\textbf{Lecturer:} Let the uniform electron gas be nonrelativistic, spin-unpolarised, at zero temperature, and neutralised by a rigid uniform background. Energies are in hartree (Ha) and lengths in bohr. The density $n$ enters through the dimensionless radius $r_s$ of the sphere that holds one electron,
\begin{equation}
n=\frac{3}{4\pi r_s^3}.
\end{equation}
The correlation energy per electron, $e_c$, is the total energy minus the Hartree--Fock energy of the unpolarised uniform fluid. The first premise is the Gell-Mann--Brueckner theorem for high density,
\begin{equation}
e_c=c_0\ln r_s+c+o(1),\qquad r_s\to0 .
\end{equation}
The second premise is a form with two constants,
\begin{equation}
e_c^{\rm m}(r_s)=a\ln\!\left(1+\frac{b}{r_s}+\frac{b}{r_s^2}\right),\qquad b>0 .
\end{equation}
The task is to find $a$ and $b$ from $c_0$ and $c$.

\textbf{Student:} What are $c_0$ and $c$, then? If they are adjustable, nothing has been fixed.

\textbf{Lecturer:} They are properties of the gas. The logarithm comes from the ring diagrams at small momentum transfer, and its coefficient is
\begin{equation}
c_0=\frac{3}{\pi^3}\int_0^\infty\left[1-u\arctan\frac1u\right]^2du=\frac{1-\ln2}{\pi^2},
\end{equation}
which is 0.03109 Ha. The constant $c$ I take as a datum of the exercise, −0.04692 Ha, rounded to five decimals.

\textbf{Student:} The form contains $b/r_s$ and $b/r_s^2$, both of which blow up as $r_s\to0$. How do you get a clean limit?

\textbf{Lecturer:} Factor out the stronger one before taking any limit:
\begin{equation}
1+\frac{b}{r_s}+\frac{b}{r_s^2}=\frac{b}{r_s^2}\left(1+r_s+\frac{r_s^2}{b}\right).
\end{equation}
All factors are positive, so the logarithm splits:
\begin{equation}
e_c^{\rm m}=-2a\ln r_s+a\ln b+a\ln\!\left(1+r_s+\frac{r_s^2}{b}\right).
\end{equation}
This is an identity for every $r_s>0$. The last term behaves as $a\,r_s$ for small $r_s$ and vanishes in the limit.

\textbf{Student:} You will now equate coefficients. Why must they agree separately? A mismatch in the logarithm could be offset by a mismatch in the constant.

\textbf{Lecturer:} Subtract the two expansions. Agreement up to terms that vanish requires
\begin{equation}
(-2a-c_0)\ln r_s+(a\ln b-c)\to0,\qquad r_s\to0 .
\end{equation}
The second bracket is a fixed number, while $\ln r_s$ is unbounded. If the first bracket were nonzero, the sum would diverge. So the first bracket is zero, and then the second must be zero too. Hence
\begin{equation}
a=-\frac{c_0}{2}=\frac{\ln2-1}{2\pi^2},\qquad b=e^{c/a}.
\end{equation}
The numbers are $a=$ −0.01555 Ha and $b=$ 20.46.

\textbf{Student:} An exponential of a ratio makes me nervous. How well does a rounded $c$ determine $b$?

\textbf{Lecturer:} Differentiate $\ln b=c/a$ at fixed $a$:
\begin{equation}
\frac{\delta b}{b}=\frac{\delta c}{a}.
\end{equation}
Half a unit in the fifth decimal of $c$ shifts $b$ by 0.007 in magnitude. That is why I quote two decimals of $b$.

\textbf{Student:} If the formula merely reproduces $c_0\ln r_s+c$, why not use those two terms and drop the rest?

\textbf{Lecturer:} Insert the constants into the two terms:
\begin{equation}
c_0\ln r_s+c=a\ln\frac{b}{r_s^2}.
\end{equation}
Since $a<0$, this is negative for $r_s<\sqrt b$ and positive for $r_s>\sqrt b$, where $\sqrt b=$ 4.52. The correlation energy cannot be positive, because the Hartree--Fock fluid state is a trial state and the ground state lies no higher. In the full formula the argument of the logarithm exceeds 1 for every finite $r_s$, so $e_c^{\rm m}$ is negative throughout.

The full formula $e_c^{\rm m}$ and the two terms $c_0\ln r_s+c$ are plotted against $r_s$, with $a=$ −0.01555 Ha and $b=$ 20.46 held fixed. The curves merge at small $r_s$ and separate as the density falls. The two terms cross zero at $r_s=\sqrt b$ and keep rising, while the full formula bends over and approaches zero from below.

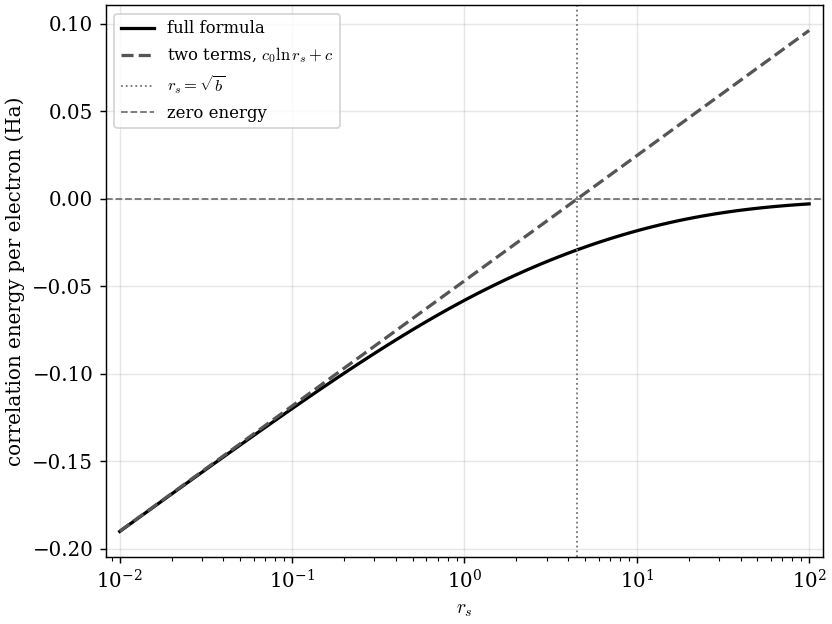

\textbf{Student:} The same $b$ stands in front of both powers. Did the high-density limit demand that?

\textbf{Lecturer:} No. Allow two coefficients for a moment:
\begin{equation}
a\ln\!\left(1+\frac{b_1}{r_s}+\frac{b}{r_s^2}\right)
=-2a\ln r_s+a\ln b+a\ln\!\left(1+\frac{b_1r_s}{b}+\frac{r_s^2}{b}\right).
\end{equation}
The last term vanishes as $r_s\to0$ for any fixed $b_1\ge0$. The two high-density numbers therefore fix $a$ and the coefficient of $1/r_s^2$, and leave $b_1$ free. Setting $b_1=b$ belongs to the second premise.

\textbf{Student:} Then the opposite limit is a fair place to challenge it. What happens at low density?

\textbf{Lecturer:} Put $x=1/r_s$ and expand about $x=0$:
\begin{equation}
\ln(1+bx+bx^2)=bx+\left(b-\frac{b^2}{2}\right)x^2+O(x^3).
\end{equation}
So $r_se_c^{\rm m}\to ab$, which is −0.318 Ha. There is also a bound at finite $r_s$. For $b>2$ and $x>0$,
\begin{equation}
e^{bx}>1+bx+\frac{b^2x^2}{2}>1+bx+bx^2 .
\end{equation}
Taking logarithms and multiplying by $|a|$ gives
\begin{equation}
|e_c^{\rm m}(r_s)|<\frac{|a|\,b}{r_s}\qquad\text{for every }r_s>0 .
\end{equation}
Our $b$ satisfies $b>2$, so the formula stays below its own tail in magnitude.

\textbf{Student:} Below its own tail is an internal statement. What should the tail be?

\textbf{Lecturer:} For that I add a third premise: as $r_s\to\infty$ the electrons of the ground state settle on a body-centred cubic lattice. The electrostatic energy scales as $1/r_s$. The restoring force constant of a displaced electron scales as $1/r_s^3$, so vibration frequencies and zero-point energies scale as $r_s^{-3/2}$. After multiplication by $r_s$ the zero-point part vanishes, and the lattice energy of point electrons at rest remains.

\textbf{Student:} A lattice sum of $1/R$ does not converge. How can it give a definite number?

\textbf{Lecturer:} Include the background from the start. Measure length in units of the cube edge $L$, so that there are two electrons per unit volume. Use
\begin{equation}
\frac1R=\int_0^\infty\frac{ds}{\sqrt s}\,e^{-\pi sR^2}.
\end{equation}
At each $s$, the lattice of Gaussians has the spatial average $2s^{-3/2}$, and the background subtracts exactly that. The resulting potential has zero average over the cell. Leaving out the electron's own term, the potential energy of one electron in the field of all other charges is
\begin{equation}
\phi=\int_0^\infty\frac{ds}{\sqrt s}\left[P^3+Q^3-1-2s^{-3/2}\right],
\end{equation}
where cube corners give $P^3$ and cube centres give $Q^3$, with
\begin{equation}
P(s)=\sum_{m=-\infty}^{\infty}e^{-\pi m^2s},\qquad
Q(s)=\sum_{m=-\infty}^{\infty}e^{-\pi(m+1/2)^2s}.
\end{equation}

\textbf{Student:} At small $s$ the bracket is a difference of large terms. Can you remove it?

\textbf{Lecturer:} Poisson summation does so. It gives $P(1/s)=\sqrt s\,P(s)$ and $Q(1/s)=\sqrt s\,B(s)$, with
\begin{equation}
B(s)=\sum_{m=-\infty}^{\infty}(-1)^me^{-\pi m^2s}.
\end{equation}
Split the integral at $s=1$ and replace $s$ by $1/s$ in the lower part. The lower part becomes
\begin{equation}
\int_1^\infty(P^3+B^3-2)\,ds-\int_1^\infty s^{-3/2}ds,
\end{equation}
whose last integral is 2. In the upper part the background contributes $-\int_1^\infty2s^{-2}ds=-2$. Together,
\begin{equation}
\phi=-4+\int_1^\infty\left[\frac{P^3+Q^3-1}{\sqrt s}+P^3+B^3-2\right]ds .
\end{equation}
The integrand decays exponentially, and $\phi=$ −3.6392 in units of Ha times bohr$/L$.

\textbf{Student:} Is the energy per electron $\phi$ or $\phi/2$? The background interacts with itself as well.

\textbf{Lecturer:} The total electrostatic energy is half the sum of charge times potential, over electrons and background. The background's share is its constant charge density times the integral of the potential, and that integral is zero. So the energy per electron is $\phi/(2L)$. The volume per electron is $L^3/2=4\pi r_s^3/3$, hence
\begin{equation}
\frac{r_s}{L}=\left(\frac{3}{8\pi}\right)^{1/3},\qquad
\frac{\phi}{2L}=\frac{A}{r_s},\qquad
A=\frac{\phi}{2}\left(\frac{3}{8\pi}\right)^{1/3}.
\end{equation}
This gives $A=$ −0.8959 Ha.

\textbf{Student:} That is a total energy. You defined correlation relative to the Hartree--Fock fluid.

\textbf{Lecturer:} Then subtract the fluid's energy. Its kinetic part scales as $1/r_s^2$ and drops out of the coefficient of $1/r_s$. Its exchange part is Dirac's $-3k_F/(4\pi)$, with $k_F=(9\pi/4)^{1/3}/r_s$. Therefore
\begin{equation}
r_se_c\to w=A+\frac{3}{4\pi}\left(\frac{9\pi}{4}\right)^{1/3},
\end{equation}
and $w=$ −0.438 Ha. The formula's coefficient $ab$ is smaller in magnitude, at a fraction 0.726 of $w$.

\textbf{Student:} Could the free $b_1$ repair this without spoiling the high-density side?

\textbf{Lecturer:} Yes. With separate coefficients the low-density limit is $ab_1$, so $b_1=w/a=$ 28.2 meets the crystal limit, and the identity above keeps the high-density terms intact. This is a different formula. With $b_1=b$ there is no parameter left for the crystal.

\textbf{Student:} Now a case where the density is low: the electron tail outside a sodium surface, from $r_s=$ 20 to $r_s=$ 50. May I replace the logarithm there by $ab/r_s$?

\textbf{Lecturer:} Compare the three expressions in meV per electron:

\begin{center}
\begin{tabular}{cccc}
$r_s$ & $e_c^{\rm m}$ & $ab/r_s$ & $w/r_s$\\
\hline
20 & −309 & −433 & −596\\
50 & −148 & −173 & −238
\end{tabular}
\end{center}

The ratio of the formula to its own tail is 0.713 at the dense edge and 0.852 at the dilute edge. The replacement would change the result at both edges, so keep the logarithm.

\textbf{Student:} Does the last column show the error of the formula?

\textbf{Lecturer:} That does not follow. The coefficient $w$ was derived for $r_s\to\infty$, with zero-point and kinetic terms removed. At finite $r_s$ those terms are present, so $w/r_s$ is not the correlation energy of the gas there.

\textbf{Student:} A surface tail is not uniform either. Which premises turn this into an energy for the layer?

\textbf{Lecturer:} Two further ones. First, a local-density model: each thin layer has the correlation energy per electron of the uniform unpolarised gas at the layer's density. Second, an assumed exponential profile with the decay of a Fermi-level state that has no motion along the surface and faces a flat barrier of height $\Phi$:
\begin{equation}
n(z)=n_1e^{-2\kappa z},\qquad \kappa=\frac{\sqrt{2m_e\Phi}}{\hbar}.
\end{equation}
Here $z=0$ is the plane where $r_s=r_1=$ 20, and the slice ends where $r_s=r_2=$ 50. For $\Phi$ take the compiled work function of polycrystalline sodium, 2.75 eV (Tran 2019).

\textbf{Student:} How thick is the slice?

\textbf{Lecturer:} Since $n\propto r_s^{-3}$, the radius grows as $r_s=r_1e^{2\kappa z/3}$. The thickness and the number of electrons per area are
\begin{equation}
\Delta z=\frac{3}{2\kappa}\ln\frac{r_2}{r_1},\qquad
N=\frac{n_1}{2\kappa}\left[1-\left(\frac{r_1}{r_2}\right)^3\right].
\end{equation}
They come to $\Delta z=$ 0.162 nm and $N=$ 0.0111 nm$^{-2}$.

\textbf{Student:} And the energy? I would rather not integrate a logarithm of an exponential.

\textbf{Lecturer:} Change variable to $t=r_s/r_1$. Then $n=n_1t^{-3}$ and $dz=3\,dt/(2\kappa t)$. Dividing $\int n\,e_c^{\rm m}dz$ by $N$ gives the mean per electron,
\begin{equation}
\bar e=\frac{3}{1-(r_1/r_2)^3}\int_1^{r_2/r_1}\frac{e_c^{\rm m}(r_1t)}{t^4}\,dt .
\end{equation}
The decay constant has cancelled, so in this model the mean does not depend on the work function. The integral yields $\bar e=$ −254 meV. This lies closer to the value at the dense edge than to that at the dilute edge.

\textbf{Student:} So where does sodium enter?

\textbf{Lecturer:} Through the number of electrons. The correlation energy per area is
\begin{equation}
\sigma_c=N\bar e\propto\frac{1}{\kappa}\propto\Phi^{-1/2},
\end{equation}
and for this slice of the model tail $\sigma_c=$ −2.82 meV nm$^{-2}$.